\section*{A contact with two paths}

Consider a model of graphene encapsulated in hexagonal boron nitride (hBN): a conducting sheet of width $W$ between two insulating layers. The channel occupies $x<0$. A metal electrode lies on the upper layer, the cap, over $0\le x\le L_c$, and the sheet ends at $x=L_c$. The metal also touches the sheet along the channel-side edge of the contact, $x=0$, through narrow openings in the cap that leave the sheet continuous. The premises are these.

\begin{itemize}
\item The current is steady, the response is linear, and nothing varies across the width. The metal is at zero potential and the sheet at $V(x)$.
\item Under the metal the sheet obeys a local Ohm's law with a uniform sheet resistance $R_s$.
\item Top injection: a current $V(x)/\rho_c$ per area crosses the cap, with a uniform specific contact resistivity $\rho_c$.
\item Edge injection: a current $G_eV(0)$ per width passes into the metal at $x=0$.
\item No current leaves through the far end, $x=L_c$.
\end{itemize}

If a current $I$ arrives from the channel and $V_0=V(0)$, the contact resistance is defined as $R_c=V_0/I$. We write $r=R_cW$.

\paragraph{Predict.} Do the resistances of the two paths add, or their conductances? Does $r$ go to zero as the contact is made longer?

\paragraph{Answer.} Both paths start at $V_0$ and end in the metal, so their conductances add. Let $j(x)$ be the current per width that flows in the covered sheet toward larger $x$. Ohm's law and charge conservation give
\begin{equation}
j=-\frac{1}{R_s}\frac{dV}{dx},\qquad \frac{dj}{dx}=-\frac{V}{\rho_c},
\end{equation}
and eliminating $j$ gives
\begin{equation}
\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\rho_c/R_s},
\label{eq:line}
\end{equation}
where $L_T$ is the transfer length. With $\ell=L_c/L_T$, the solution that has $j(L_c)=0$ is
\begin{equation}
V(x)=V_0\,\frac{\cosh[(L_c-x)/L_T]}{\cosh\ell}.
\end{equation}
The current entering the covered sheet is $j(0)=V_0\tanh\ell/(R_sL_T)$. Adding the edge current $G_eV_0$ and dividing by $V_0$ yields
\begin{equation}
\frac{1}{R_cW}=G_e+\frac{\tanh(L_c/L_T)}{\sqrt{\rho_cR_s}}.
\label{eq:main}
\end{equation}
Call the second term $G_t$. It rises with length toward $G_\infty=1/\sqrt{\rho_cR_s}$, so $r$ stays above $1/(G_e+G_\infty)$ however long the contact is.

The fraction of the current that crosses the cap is
\begin{equation}
f=\frac{G_t}{G_e+G_t}=\frac{\tanh\ell}{g+\tanh\ell},\qquad g=\frac{G_e}{G_\infty}.
\label{eq:share}
\end{equation}
We say that edge injection dominates when $f<1/2$, which means $g>\tanh\ell$. As $L_c$ runs through all finite lengths, $\tanh\ell$ takes every value between 0 and 1. Edge injection therefore dominates at every finite contact length if and only if
\begin{equation}
g\ge1,\qquad\text{that is,}\qquad G_e\ge\frac{1}{\sqrt{\rho_cR_s}}.
\label{eq:crit}
\end{equation}

\section*{The reference contact}

Take the assumed parameters $1/G_e=1000\,\Omega\,\mu\mathrm{m}$, $R_s=500\,\Omega$ and $\rho_c=5.0 \times 10^{6}\,\Omega\,\mu\mathrm{m}^2$, with the dimensions $L_c=3\,\mu\mathrm{m}$ and $W=5\,\mu\mathrm{m}$. All numbers below belong to this model.

The transfer length is $100\,\mu\mathrm{m}$, so $\ell=0.0300$ and the contact is short compared with $L_T$. The ratio $g=50$ satisfies Eq.~\eqref{eq:crit}. Equation~\eqref{eq:main} gives $r=999.4\,\Omega\,\mu\mathrm{m}$ and $R_c=199.9\,\Omega$. The cap carries $f=0.0599\,\%$ of the current. We call top injection negligible when $f$ is below $0.1\,\%$, and the reference contact meets this condition.

\section*{Two rules for making predictions}

Suppose that a change multiplies $G_e$ by $a$ and $G_t$ by $b$, and let a prime mark the value after the change. The two paths carry the fractions $1-f$ and $f$ of the original conductance, so
\begin{equation}
\frac{r'}{r}=\frac{1}{a(1-f)+bf}.
\label{eq:rule}
\end{equation}
This first rule gives the size of a response, which we quote as $\Delta r/r=r'/r-1$.

The second rule gives the sign. Define the sensitivity to a parameter $p$ as $S_p=\partial\ln r/\partial\ln p$, with the other parameters of Eq.~\eqref{eq:main} fixed. The hyperbolic tangent enters through
\begin{equation}
u=\frac{d\ln\tanh\ell}{d\ln\ell}=\frac{2\ell}{\sinh2\ell},
\end{equation}
which lies between 0 and 1 because $\sinh y>y$ for $y>0$. Since $\ell=L_cR_s^{1/2}\rho_c^{-1/2}$, differentiating Eq.~\eqref{eq:main} gives
\begin{equation}
\begin{aligned}
S_{G_e}&=-(1-f), & S_{L_c}&=-fu,\\
S_{\rho_c}&=\tfrac12f(1+u), & S_{R_s}&=\tfrac12f(1-u).
\end{aligned}
\label{eq:sens}
\end{equation}
None of these changes sign at any positive values of the parameters, so each also fixes the sign of a finite change in its parameter.

\paragraph{Predict.} What happens to $R_c$ if $1/G_e$, $\rho_c$ and $R_s$ are all doubled? What if $W$ is doubled instead?

\paragraph{Answer.} Doubling all three leaves $L_T$ and $\ell$ unchanged and halves both terms of Eq.~\eqref{eq:main}, so $R_c$ doubles. In agreement with this, the sensitivities obey $-S_{G_e}+S_{\rho_c}+S_{R_s}=1$. The width is absent from the right side of Eq.~\eqref{eq:main}, so doubling it halves $R_c$ and leaves $f$ unchanged.

\section*{Change 1: a longer contact}

\paragraph{Predict.} Double $L_c$ in the reference contact, and with it the area of the metal. Does $r$ fall by a half, by a few percent, or by less? Write down a sign and a size before reading on.

\paragraph{Reasoning.} The longer overlap adds area through which current can cross the cap and removes no path, so $r$ falls. The new length is still far below $L_T$. The added area therefore sits at nearly the potential $V_0$, and $G_t\approx L_c/\rho_c$ nearly doubles. With $a=1$ and $b\approx2$, Eq.~\eqref{eq:rule} gives $\Delta r/r\approx-f$, a fall of about $0.060\,\%$.

\paragraph{Calculation.} The double-angle formula gives
\begin{equation}
b=\frac{\tanh2\ell}{\tanh\ell}=\frac{2}{1+\tanh^2\ell}=1.998,
\end{equation}
and $r$ falls by $0.0598\,\%$. If the contact is lengthened without limit, $b$ tends to $1/\tanh\ell$ and
\begin{equation}
\frac{\Delta r}{r}\to-\frac{1-\tanh\ell}{1+g},
\end{equation}
a fall of $1.90\,\%$. Whatever the starting length, added overlap cannot lower $r$ by a fraction larger than $1/(1+g)$.

\section*{Change 2: a more resistive sheet under the metal}

\paragraph{Predict.} Return to the reference contact and double $R_s$, keeping $G_e$, $\rho_c$ and $L_c$ fixed. Equation~\eqref{eq:main} has $\sqrt{R_s}$ in a denominator. Does $G_t$ fall by a factor $\sqrt2$? Is the response of $r$ larger or smaller than in Change 1?

\paragraph{Reasoning.} A more resistive sheet lets the potential sag further along the contact, so less current crosses the cap and $r$ rises. To estimate the sag, start from $V\approx V_0$, for which $j(x)\approx V_0(L_c-x)/\rho_c$. Integrating Ohm's law once gives
\begin{equation}
V(x)\approx V_0\left[1-\frac{L_cx-x^2/2}{L_T^2}\right],
\end{equation}
whose mean over the contact is $V_0(1-\ell^2/3)$. The top current is proportional to this mean. Doubling $R_s$ doubles $\ell^2$, so $b\approx1-\ell^2/3$ and $\Delta r/r\approx f\ell^2/3$. The estimate is a rise of $0.18$ parts per million, smaller than the response in Change 1 by the factor $\ell^2/3$.

\paragraph{Calculation.} Both $\ell$ and $\sqrt{\rho_cR_s}$ grow by $\sqrt2$, so
\begin{equation}
b=\frac{\tanh(\sqrt2\,\ell)}{\sqrt2\,\tanh\ell}=0.99970,
\end{equation}
and $r$ rises by $0.180$ parts per million. The factor $b=1/\sqrt2$ is the limit for $\ell\to\infty$. In a short contact the growth of the hyperbolic tangent cancels that of the denominator at leading order, and $R_s$ drops out of $G_t\approx L_c/\rho_c$.

\section*{Change 3: a higher carrier density}

To let a gate act on the contact, we add premises that tie $G_e$ and $R_s$ to the carrier density $n$. Assume that $n$ is the same at the edge and under the metal, and that the carriers form a degenerate gas with a circular Fermi contour and fourfold spin and valley degeneracy. Counting states gives $n=k_F^2/\pi$, where $k_F$ is the Fermi wave number. For $k_FW\gg1$ the strip has $k_FW/\pi$ transverse modes for each spin and valley. The Landauer formula at zero temperature then gives
\begin{equation}
G_e=\frac{4e^2}{h}\,\mathcal T\,\frac{k_F}{\pi}=\frac{4e^2}{h}\,\mathcal T\sqrt{\frac n\pi},
\end{equation}
where $e$ is the elementary charge, $h$ is Planck's constant and $\mathcal T$ is the mean transmission into the metal. With a mobility $\mu$, the sheet resistance is $R_s=1/(ne\mu)$. Assume that $\mathcal T$, $\mu$ and $\rho_c$ do not depend on $n$. At an assumed density $n=1.0 \times 10^{12}\,\mathrm{cm}^{-2}$, the reference value of $G_e$ corresponds to $\mathcal T=0.114$.

\paragraph{Predict.} Multiply $n$ by 4. By what factor does $r$ change? Does $g$ move toward the threshold of Eq.~\eqref{eq:crit} or away from it?

\paragraph{Reasoning.} The number of modes doubles, so $a=2$. The sheet resistance falls to a quarter, but Change 2 showed that a short contact hardly responds to $R_s$, so $b\approx1$. Equation~\eqref{eq:rule} predicts $r'/r\approx1/(2-f)$, slightly more than one half. The edge current at fixed $V_0$ doubles while the top current stays nearly the same, so $f$ is about halved. In $g=G_e\sqrt{\rho_cR_s}$, however, the factor $n^{1/2}$ from $G_e$ cancels the factor $n^{-1/2}$ from $\sqrt{R_s}$, so $g$ does not move.

\paragraph{Calculation.} Equation~\eqref{eq:main} with $2G_e$ and $R_s/4$ gives $r'=499.9\,\Omega\,\mu\mathrm{m}$, or $r'/r=0.50015$. The top fraction becomes $0.0300\,\%$, and $g$ remains $50$. In Eq.~\eqref{eq:share} the whole fall of $f$ comes from $\ell$, which is halved because $L_T$ doubles. Under these premises the gate changes the resistance but cannot carry the contact across the threshold $g=1$.

\section*{Change 4: a more transparent cap}

\paragraph{Predict.} Return to the reference contact and divide $\rho_c$ by $k=100$. Does $r$ fall by a comparable factor? How far must $\rho_c$ fall before the top path can overtake the edge at some contact length?

\paragraph{Reasoning.} By Eq.~\eqref{eq:sens}, $r$ falls. If the sheet stayed at $V_0$, the top conductance would grow by $b=k$, and Eq.~\eqref{eq:rule} would give
\begin{equation}
\frac{r'}{r}\approx\frac{1}{1+(k-1)f},
\end{equation}
a fall of $5.60\,\%$. The response is modest because the large factor $k$ multiplies the small fraction $f$. The larger top current also deepens the sag of the potential, so the true $b$ is below $k$ and the true fall is smaller than this estimate.

For the second question, the top path can overtake the edge if its limit $G_\infty$ exceeds $G_e$. This requires $\rho_c$ to lie below
\begin{equation}
\rho_c^*=\frac{1}{G_e^2R_s}.
\end{equation}
Since $\rho_c/\rho_c^*=g^2$, the reference resistivity must be divided by more than $g^2=2500$.

\paragraph{Calculation.} Dividing $\rho_c$ by $k$ multiplies both $\ell$ and $G_\infty$ by $\sqrt k$, so
\begin{equation}
b=\sqrt k\,\frac{\tanh(\sqrt k\,\ell)}{\tanh\ell}=97.1,
\end{equation}
and $r$ falls by $5.45\,\%$. The table lists the reference contact, this changed contact, the threshold $\rho_c^*$, and a still more transparent cap with an assumed $\rho_c=500\,\Omega\,\mu\mathrm{m}^2$, all at the reference length.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\rho_c$ ($\Omega\,\mu\mathrm{m}^2$) & $L_T$ ($\mu$m) & $g$ & $f$ (\%) & $r$ ($\Omega\,\mu$m)\\
\hline
$5.0 \times 10^{6}$ & $100$ & $50$ & $0.0599$ & $999$\\
$5.0 \times 10^{4}$ & $10$ & $5$ & $5.51$ & $945$\\
$2000$ & $2$ & $1$ & $47.5$ & $525$\\
$500$ & $1$ & $0.500$ & $66.6$ & $334$\\
\hline
\end{tabular}
\end{center}

At the threshold the edge still carries more than half of the current, because the contact is finite. For $g<1$ the two paths carry equal currents where $\tanh\ell=g$, that is, at the length
\begin{equation}
L_\times=L_T\,\mathrm{artanh}\,g.
\end{equation}
In the last row $L_\times=0.549\,\mu\mathrm{m}$. The contact is longer than this, so its top path carries the larger share; shortening it below $L_\times$ would return the larger share to the edge.

\section*{Change 5: the edge at the far end}

Keep all the reference parameters, but close the openings at $x=0$ and let the metal touch the end of the sheet at $x=L_c$, with the same $G_e$. This replaces the last two premises by the boundary condition $j(L_c)=G_eV(L_c)$. The resistance is still measured from $x=0$, and we call it $r_{\mathrm{far}}=V_0/j(0)$.

\paragraph{Predict.} The edge conductance, the cap and the covered area are the same as before. Is the resistance the same?

\paragraph{Reasoning.} The edge current must now cross the whole covered sheet before it reaches the metal. If no current crossed the cap, the sheet and the edge would be in series:
\begin{equation}
r_{\mathrm{far}}\approx\frac{1}{G_e}+R_sL_c.
\label{eq:series}
\end{equation}
We predict a rise to about $2500\,\Omega\,\mu\mathrm{m}$.

\paragraph{Calculation.} The solution of Eq.~\eqref{eq:line} with the new boundary condition is
\begin{equation}
V(x)=V_0\,\frac{\cosh[(L_c-x)/L_T]+g\sinh[(L_c-x)/L_T]}{\cosh\ell+g\sinh\ell}.
\end{equation}
Its slope at $x=0$ gives $j(0)$, and hence
\begin{equation}
r_{\mathrm{far}}=\frac{1}{G_\infty}\,\frac{1+g\tanh\ell}{g+\tanh\ell}=r\,(1+g\tanh\ell),
\label{eq:far}
\end{equation}
where $r$ is the value from Eq.~\eqref{eq:main}. Moving the edge thus raises the resistance for all positive parameter values. Here the factor is $2.50$ and $r_{\mathrm{far}}=2498\,\Omega\,\mu\mathrm{m}$. Equation~\eqref{eq:series} is the limit of Eq.~\eqref{eq:far} for $\rho_c\to\infty$.

The edge now carries the fraction
\begin{equation}
\frac{G_eV(L_c)}{j(0)}=\frac{g}{g\cosh\ell+\sinh\ell}
\end{equation}
of the current, or $99.9\,\%$ for the reference parameters. This fraction tends to zero with increasing length for any $g$, so the criterion of Eq.~\eqref{eq:crit} requires the edge to be on the channel side.

\paragraph{Predict.} With the edge at the far end, does a longer contact have a lower resistance, as it did in Change 1?

\paragraph{Reasoning.} Add a slice of length $dL_c$ at the channel side of the covered region. It puts $R_s\,dL_c$ in series with $r_{\mathrm{far}}$ and a conductance $dL_c/\rho_c$ in parallel with it, so
\begin{equation}
\frac{dr_{\mathrm{far}}}{dL_c}=R_s-\frac{r_{\mathrm{far}}^2}{\rho_c}.
\end{equation}
At zero length $r_{\mathrm{far}}=1/G_e$, and the right side equals $R_s(1-1/g^2)$. We predict that the resistance rises with length for $g>1$ and falls for $g<1$.

\paragraph{Calculation.} Differentiating Eq.~\eqref{eq:far} gives
\begin{equation}
\frac{dr_{\mathrm{far}}}{dL_c}=R_s\,\frac{g^2-1}{(g\cosh\ell+\sinh\ell)^2},
\end{equation}
so the predicted sign holds at every length. Doubling $L_c$ raises $r_{\mathrm{far}}$ by $59.8\,\%$ with the reference cap, and lowers it by $0.165\,\%$ with the most transparent cap of Change 4. At $g=1$ the resistance is $1/G_e$ at every length.

\section*{The first three changes with the edge at the far end}

\paragraph{Predict.} Use Eq.~\eqref{eq:series} to estimate the responses of the far-end contact to Changes 1, 2 and 3. Which two are now nearly equal?

\paragraph{Reasoning.} The sheet supplies the fraction $s=R_sL_c/(1/G_e+R_sL_c)=0.600$ of the series resistance. Doubling $L_c$ or doubling $R_s$ doubles this part and leaves the edge part alone, so both give a relative rise of about $s$. Multiplying $n$ by 4 halves the edge part and quarters the sheet part, which gives a relative change of $(1-s)/2+s/4-1$.

\paragraph{Calculation.} The table compares these estimates with Eq.~\eqref{eq:far} and with the earlier results from Eq.~\eqref{eq:main}. Each entry is the change of resistance in percent, relative to the reference parameters in the same geometry.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Far end, estimate & Far end, calculated & Channel side\\
\hline
$L_c\to2L_c$ & $+60.0$ & $+59.8$ & $-0.0598$\\
$R_s\to2R_s$ & $+60.0$ & $+60.0$ & $+1.80 \times 10^{-5}$\\
$n\to4n$ & $-65.0$ & $-65.0$ & $-50.0$\\
\hline
\end{tabular}
\end{center}

For $g>1$ the sign of the response to contact length distinguishes the two geometries: a longer contact has a lower resistance when the edge is on the channel side and a higher resistance when it is at the far end.

The contact length $L_c$ is varied in the plot, which compares $r$ with $r_{\mathrm{far}}$ at the reference $G_e$ and $R_s$ for caps with $\rho_c=8000$, $2000$ and $500\,\Omega\,\mu\mathrm{m}^2$, that is, $g=2$, $1$ and $1/2$. From the common short-contact value $1/G_e=1000\,\Omega\,\mu\mathrm{m}$, the channel-side resistance falls for every $g$, while the far-end resistance rises for $g=2$, stays constant for $g=1$ and falls for $g=1/2$. Beyond a few transfer lengths, $r$ levels off at $1/(G_e+G_\infty)$ and $r_{\mathrm{far}}$ at $1/G_\infty$.

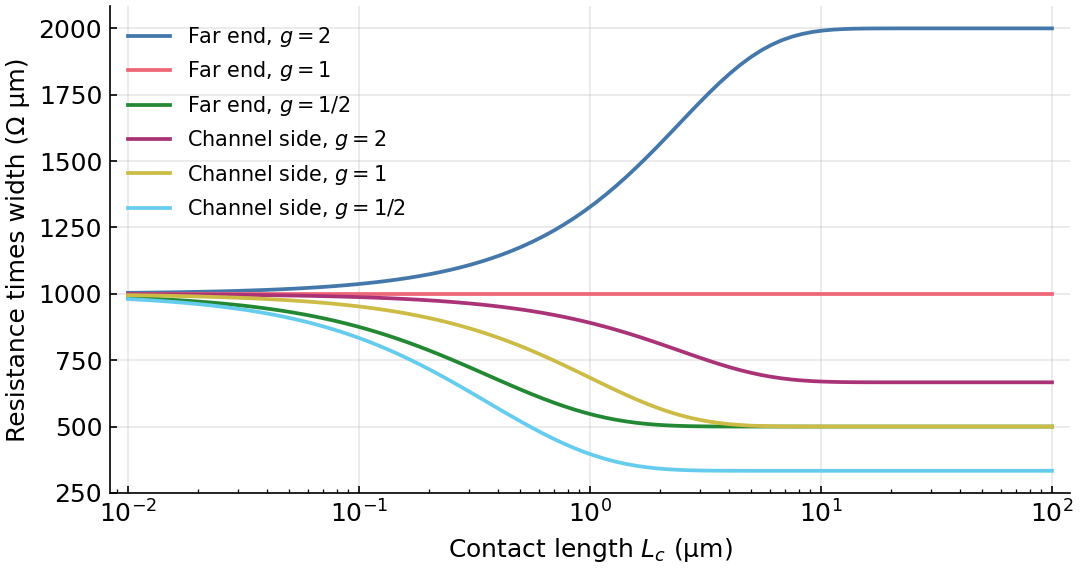

